# Four times the block, how much more run?

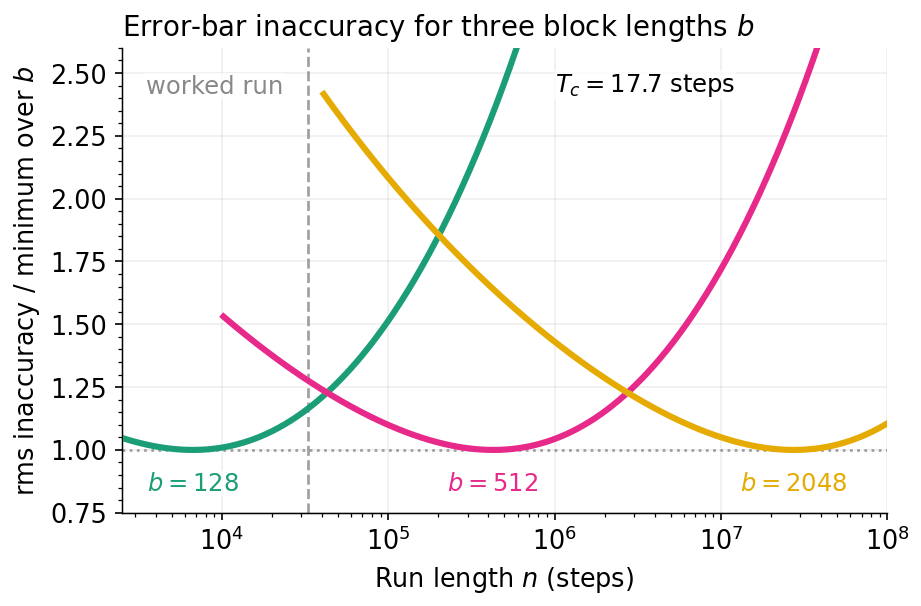

My simulation follows a randomly changing population of walkers, and each step remembers the ones before it. To get an error bar on the energy, I cut the run of $n$ steps into blocks of $b$ steps and use the scatter of the block averages. The curves show how inaccurate that error bar is, relative to the best possible $b$. They assume memory that fades exponentially, with correlation time $T_c$.

From one dip to the next, $b$ only quadruples. Yet along the run-length axis the dips are nearly two decades apart. Why so far?

## A quick sum

Two faults compete:

- Short blocks still share memory, so the error bar comes out too small by a fraction $T_c/(2b)$.
- Long blocks are few, so the error bar itself is uncertain by a fraction $\sqrt{b/(2n)}$.

I add the squares and set the derivative with respect to $b$ to zero:

$$\frac{T_c^2}{4b^2}+\frac{b}{2n}\ \text{is least when}\ b^3=nT_c^2.$$

So four times the block needs $4^3=64$ times the run, or 1.8 decades. The position fits too: for $b=512$, $n=512^3/17.7^2\approx4.3\times10^5$, right under the magenta dip.

## Which block length?

Following the lowest curve from left to right, each colour gets its turn, and the two lowest crossings mark the handovers. The teal–yellow crossing decides nothing, because magenta runs well below it.

My own run, the dashed line, falls just before a handover, so the lower curve there wins only narrowly. What kind of error would I be accepting?

- $b=128$: too small by $17.7/256\approx6.9\%$
- $b=512$: too small by $17.7/1024\approx1.7\%$

I'll take 512. It gives up a little total accuracy at this run length, but its error bar is much less inclined to flatter me.